\section*{Premises}

A beam of particles of mass $m$ travels along $z$ from a source slit at $z=0$, through a mask with two slits at $z=L_0$, to a detector at $z=L_0+L$. All slits are long and parallel, and I take the wave function to be independent of the coordinate along them. I call the transverse coordinate $s$ in the source plane, $\xi$ in the mask plane and $x$ in the detector plane, each measured from the common axis. I calculate the count rate at $x$ from five premises.

\begin{enumerate}
\item Between the planes the centre of mass obeys the free nonrelativistic Schr\"odinger equation. The internal state of the particle and the state of its surroundings do not depend on which slit is passed, so they factor out of the wave function.
\item The motion is paraxial: the envelope of the wave varies slowly along $z$ on the scale of a wavelength, and the count rate at speed $v$ is proportional to $v|\psi|^2$.
\item The mask is thin and its two equal slits, a distance $d$ apart, are line apertures. It multiplies the wave by $t(\xi)=a[\delta(\xi-d/2)+\delta(\xi+d/2)]$, where the length $a$ fixes the strength of each aperture.
\item The source is an incoherent mixture of point emitters spread uniformly over $-w/2\le s\le w/2$. Different speeds are also mutually incoherent, and the speed is statistically independent of $s$.
\item The speeds of the particles counted with one slit open follow a Gaussian of centre $v_0$ and standard deviation $\sigma_v$, restricted to $v>0$.
\end{enumerate}

\section*{Free propagation}

A stationary state of energy $mv^2/2$ satisfies, by premise 1,
\begin{equation}
(\partial_x^2+\partial_z^2+k^2)\psi=0,\qquad k=\frac{mv}{\hbar}=\frac{2\pi}{\lambda},\qquad \lambda=\frac{h}{mv}.
\end{equation}
Substituting $\psi=e^{ikz}u(x,z)$ gives $\partial_z^2u+2ik\,\partial_zu+\partial_x^2u=0$. By premise 2 I drop $\partial_z^2u$ against $2ik\,\partial_zu$, which leaves
\begin{equation}
2ik\,\partial_zu+\partial_x^2u=0.
\label{eq:parax}
\end{equation}
Under this equation a Fourier component $e^{i\kappa x}$ acquires the factor $e^{-i\kappa^2z/2k}$. A point source $\delta(x)$ contains all components with equal weight, so after a distance $z$ it has become
\begin{equation}
K(x,z)=\int_{-\infty}^{\infty}\frac{d\kappa}{2\pi}\,e^{i\kappa x-i\kappa^2z/2k}
=\sqrt{\frac{k}{2\pi iz}}\,\exp\!\left(\frac{ikx^2}{2z}\right).
\label{eq:kernel}
\end{equation}
I did the integral by completing the square, giving $z$ a small negative imaginary part for convergence and then letting that part go to zero. Since Eq.~\eqref{eq:parax} is linear and invariant under translations, any initial wave propagates by convolution with $K$.

\section*{One source point and one speed}

I propagate the wave from the point $s$ to the mask, multiply it by $t$, and propagate it to the detector:
\begin{equation}
u(x)=\int_{-\infty}^{\infty} d\xi\;K(x-\xi,L)\,t(\xi)\,K(\xi-s,L_0).
\label{eq:amp}
\end{equation}
By Eq.~\eqref{eq:kernel} the exponents of the two kernels add up to $i$ times the phase
\begin{equation}
\begin{split}
\frac{k}{2}\left[\frac{(\xi-s)^2}{L_0}+\frac{(x-\xi)^2}{L}\right]
={}&\frac{k}{2}\left(\frac{s^2}{L_0}+\frac{x^2}{L}\right)
+\frac{k\xi^2}{2}\left(\frac1{L_0}+\frac1L\right)\\
&-k\xi\left(\frac{x}{L}+\frac{s}{L_0}\right).
\end{split}
\end{equation}
The delta functions of premise 3 select $\xi=\pm d/2$. The first term on the right does not contain $\xi$, and the second has the same value at both slits. Both therefore go into a common factor $A$, without any far-field condition on $L$ or $L_0$. The third term changes sign between the slits, and Eq.~\eqref{eq:amp} becomes
\begin{equation}
u=A\left(e^{-i\varphi/2}+e^{i\varphi/2}\right),\qquad
\varphi=kd\left(\frac{x}{L}+\frac{s}{L_0}\right),\qquad
|A|^2=\frac{a^2k^2}{4\pi^2L_0L}.
\label{eq:phase}
\end{equation}
Here $\varphi$ is the phase of the wave through the slit at $-d/2$ relative to the wave through the slit at $+d/2$. The squared modulus is
\begin{equation}
|u|^2=2|A|^2(1+\cos\varphi).
\label{eq:single}
\end{equation}
The pattern repeats when $\varphi$ advances by $2\pi$, that is, when $x$ advances by $2\pi L/(kd)$. The fringe period is thus
\begin{equation}
\Lambda=\frac{\lambda L}{d}.
\label{eq:period}
\end{equation}
The maximum with $\varphi=0$ lies at $x=-sL/L_0$. Moving the source point therefore shifts the pattern rigidly, whereas changing the speed stretches it about that maximum.

\section*{The mixture and its visibility}

By premise 4 I add count rates, not amplitudes. With one slit open, the contribution of a pair $(s,v)$ is proportional to $v|A|^2$, which depends on neither $x$ nor $s$. Its dependence on $v$ is already contained in the distribution of premise 5, because that distribution refers to counted particles. Writing $I_1$ for the total one-slit rate per unit length of the detector, I obtain from Eq.~\eqref{eq:single}
\begin{equation}
I(x)=2I_1\left[1+\operatorname{Re}\Gamma(x)\right],\qquad
\Gamma(x)=\left\langle e^{i\varphi}\right\rangle ,
\label{eq:mix}
\end{equation}
where the brackets denote the average over $s$ and $v$.

To define a visibility at a single point $x$, I add an adjustable phase $\chi$, the same for all speeds, to the wave through the slit at $-d/2$. This replaces $\Gamma$ by $e^{i\chi}\Gamma$. As $\chi$ runs through $2\pi$, the rate swings between $2I_1(1+|\Gamma|)$ and $2I_1(1-|\Gamma|)$, so
\begin{equation}
V(x)\equiv\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=|\Gamma(x)|.
\end{equation}

For the averages I use $\lambda_0=h/(mv_0)$, $\Lambda_0=\lambda_0L/d$ and the dimensionless quantities
\begin{equation}
N=\frac{x}{\Lambda_0},\qquad
\beta=\frac{\pi wd}{\lambda_0L_0},\qquad
\epsilon=\frac{\sigma_v}{v_0}.
\label{eq:defs}
\end{equation}
The order $N$ is a real variable whose integer values mark the maxima for an axial point source at speed $v_0$. I put $s=wy/2$, with $y$ uniform on $[-1,1]$, and $v=v_0(1+\epsilon\eta)$. Since $k$ is proportional to $v$, the phase in Eq.~\eqref{eq:phase} becomes
\begin{equation}
\varphi=(1+\epsilon\eta)(2\pi N+\beta y).
\label{eq:scaled}
\end{equation}

I let $\eta$ be a standard normal variable on the whole real line, and bound the effect of including negative speeds as follows. Their weight is $p=\tfrac12\operatorname{erfc}[1/(\sqrt2\,\epsilon)]$. If $\Gamma_+$ and $\Gamma_-$ are the normalised averages over positive and negative speeds, the full average is $(1-p)\Gamma_++p\Gamma_-$. It differs from the value $\Gamma_+$ required by premise 5 by $p|\Gamma_--\Gamma_+|\le2p$, because an average of phase factors has modulus at most 1.

\section*{Source width alone}

For $\epsilon=0$ the average runs over $y$:
\begin{equation}
\Gamma=e^{2\pi iN}\,\frac12\int_{-1}^{1}e^{i\beta y}\,dy
=e^{2\pi iN}\,\frac{\sin\beta}{\beta}.
\end{equation}
The fringes keep the period $\Lambda_0$, and their visibility is the same at every order:
\begin{equation}
V_w=\left|\frac{\sin\beta}{\beta}\right|.
\label{eq:Vw}
\end{equation}
It first vanishes at $\beta=\pi$, that is, at the source width
\begin{equation}
w_c=\frac{\lambda_0L_0}{d}.
\label{eq:wc}
\end{equation}
At this width the shifts $-sL/L_0$ cover a range $w_cL/L_0=\Lambda_0$, one full period, over which the cosine averages to zero. For $\pi<\beta<2\pi$ the factor $\sin\beta/\beta$ is negative, and the fringes return with maxima and minima exchanged.

\section*{Speed spread alone}

For $\beta=0$ the phase is $2\pi N+2\pi N\epsilon\eta$, which is linear in $\eta$. I therefore need
\begin{equation}
G(b)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{ib\eta}\,e^{-\eta^2/2}\,d\eta .
\end{equation}
Differentiating under the integral and integrating by parts gives $G'(b)=-bG(b)$. With $G(0)=1$ the solution is $G(b)=e^{-b^2/2}$. Setting $b=2\pi N\epsilon$, I find $\Gamma=e^{2\pi iN}G(2\pi N\epsilon)$, so the visibility at order $N$ is
\begin{equation}
V_v(N)=\exp\!\left[-2\pi^2N^2\left(\frac{\sigma_v}{v_0}\right)^2\right].
\label{eq:Vv}
\end{equation}
The zeroth order keeps full visibility, since $\varphi$ vanishes there for every speed. The visibility has fallen to $1/e$ at the order
\begin{equation}
N_e=\frac{1}{\sqrt2\,\pi\epsilon},
\label{eq:Ne}
\end{equation}
which depends on the relative speed spread and not on the mass or the geometry.

\section*{Both together}

At fixed $y$ the phase \eqref{eq:scaled} is still linear in $\eta$, so I average over $\eta$ first, with $b=\epsilon(2\pi N+\beta y)$. The result is
\begin{equation}
\Gamma=e^{2\pi iN}\,\frac12\int_{-1}^{1}e^{i\beta y}\,g(2\pi N+\beta y)\,dy,\qquad
g(q)=e^{-\epsilon^2q^2/2}.
\label{eq:joint}
\end{equation}
Replacing $g(2\pi N+\beta y)$ by its value at $y=0$, which is $V_v(N)$, turns this into the product of the two separate factors.

To bound the error of that replacement I use $g''=\epsilon^2(\epsilon^2q^2-1)g$. The slope of $g$ is steepest at $|q|=1/\epsilon$, where its magnitude is $\epsilon/\sqrt e$. The mean value theorem then gives
\begin{equation}
|g(2\pi N+\beta y)-g(2\pi N)|\le\frac{\epsilon\beta|y|}{\sqrt e}.
\end{equation}
The mean of $|y|$ is $1/2$, so the replacement changes $\Gamma$, and hence its modulus, by at most $\epsilon\beta/(2\sqrt e)$. Including the bound for negative speeds, I have under premises 1 to 5, at every order,
\begin{equation}
V(N)=\left|\frac{\sin\beta}{\beta}\right|e^{-2\pi^2N^2\epsilon^2}+\Delta,\qquad
|\Delta|\le\frac{\epsilon\beta}{2\sqrt e}+2p.
\label{eq:result}
\end{equation}
By Eq.~\eqref{eq:mix} the same bound holds for the error of the bracket in the pattern
\begin{equation}
I(x)\simeq2I_1\left[1+\frac{\sin\beta}{\beta}\,
\exp\!\left(-\frac{2\pi^2\epsilon^2x^2}{\Lambda_0^2}\right)\cos\frac{2\pi x}{\Lambda_0}\right].
\label{eq:pattern}
\end{equation}

The product is not an identity, as the case $\beta=\pi$, $N=0$ shows. There the product vanishes, while expanding $g$ in Eq.~\eqref{eq:joint} gives
\begin{equation}
\Gamma=-\frac{\pi^2\epsilon^2}{4}\int_{-1}^{1}y^2\cos\pi y\,dy+O(\epsilon^4)=\epsilon^2+O(\epsilon^4).
\label{eq:residual}
\end{equation}
A contrast survives because the width that erases the fringes is proportional to the wavelength, so a source that erases them at $v_0$ leaves them at neighbouring speeds.

\section*{Numerical illustration: Na$_2$ at a grating}

I take Na$_2$ molecules of mass 46 amu and two adjacent slits of a grating of period $d=100$ nm, with the other slits closed and the open pair modelled as line apertures. For the beam I assume $v_0=1000$ m/s and $\sigma_v=50$ m/s. For the geometry I assume $w=20$ $\mu$m, $L_0=0.8$ m and $L=1.2$ m. The numbers that follow belong to this model.

The de Broglie wavelength is $\lambda_0=8.67$ pm, and Eq.~\eqref{eq:period} gives the fringe period $\Lambda_0=104$ $\mu$m. The source is narrower than the width $w_c=69.4$ $\mu$m of Eq.~\eqref{eq:wc}; it has $\beta=0.905$ and, by Eq.~\eqref{eq:Vw}, $V_w=0.8689$. The relative speed spread is $\epsilon=0.050$, for which Eq.~\eqref{eq:Ne} gives $N_e=4.50$. The table lists the speed factor \eqref{eq:Vv}, the product in Eq.~\eqref{eq:result}, and the modulus of the joint average \eqref{eq:joint} found by numerical integration.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $x$ ($\mu$m) & $V_v$ & $V_wV_v$ & $|\Gamma|$\\
\hline
0 & 0 & 1 & 0.8689 & 0.8686\\
1 & 104 & 0.9518 & 0.8270 & 0.8268\\
2 & 208 & 0.8209 & 0.7132 & 0.7131\\
3 & 312 & 0.6414 & 0.5573 & 0.5573\\
5 & 520 & 0.2912 & 0.2530 & 0.2532\\
7 & 729 & 0.0891 & 0.0774 & 0.0775\\
\hline
\end{tabular}
\end{center}

The term $2p$ is smaller than one unit in the last decimal of the table. The last two columns differ by at most 0.00026, within the bound 0.0137 of Eq.~\eqref{eq:result}. At the first order the source width reduces the visibility more than the speed spread does. From the second order on, the speed spread gives the smaller of the two factors, and by the seventh order the visibility has dropped from its central value of 0.869 to 0.0775.

The plot below shows the pattern of Eq.~\eqref{eq:pattern} for $\beta=0.905$ and $\epsilon=0.050$ on one side of the axis, with its envelopes $1\pm V_wV_v$ and, as points, the values of $1+|\Gamma|$ from the table. The source width alone would hold every maximum of $I/2I_1$ at $1+V_w$. The speed spread closes the envelopes with increasing $x$, and the visibility is down to $1/e$ of its central value at $x=N_e\Lambda_0=469$ $\mu$m.

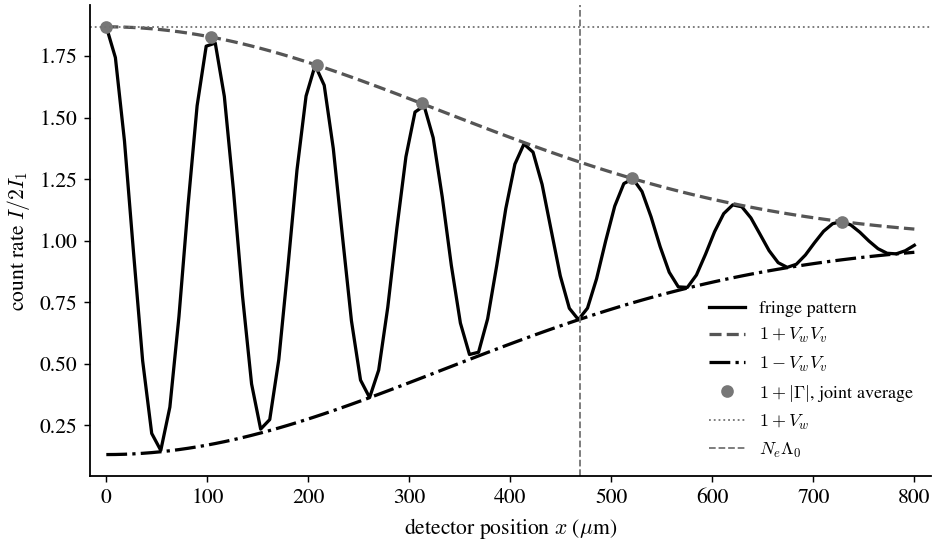

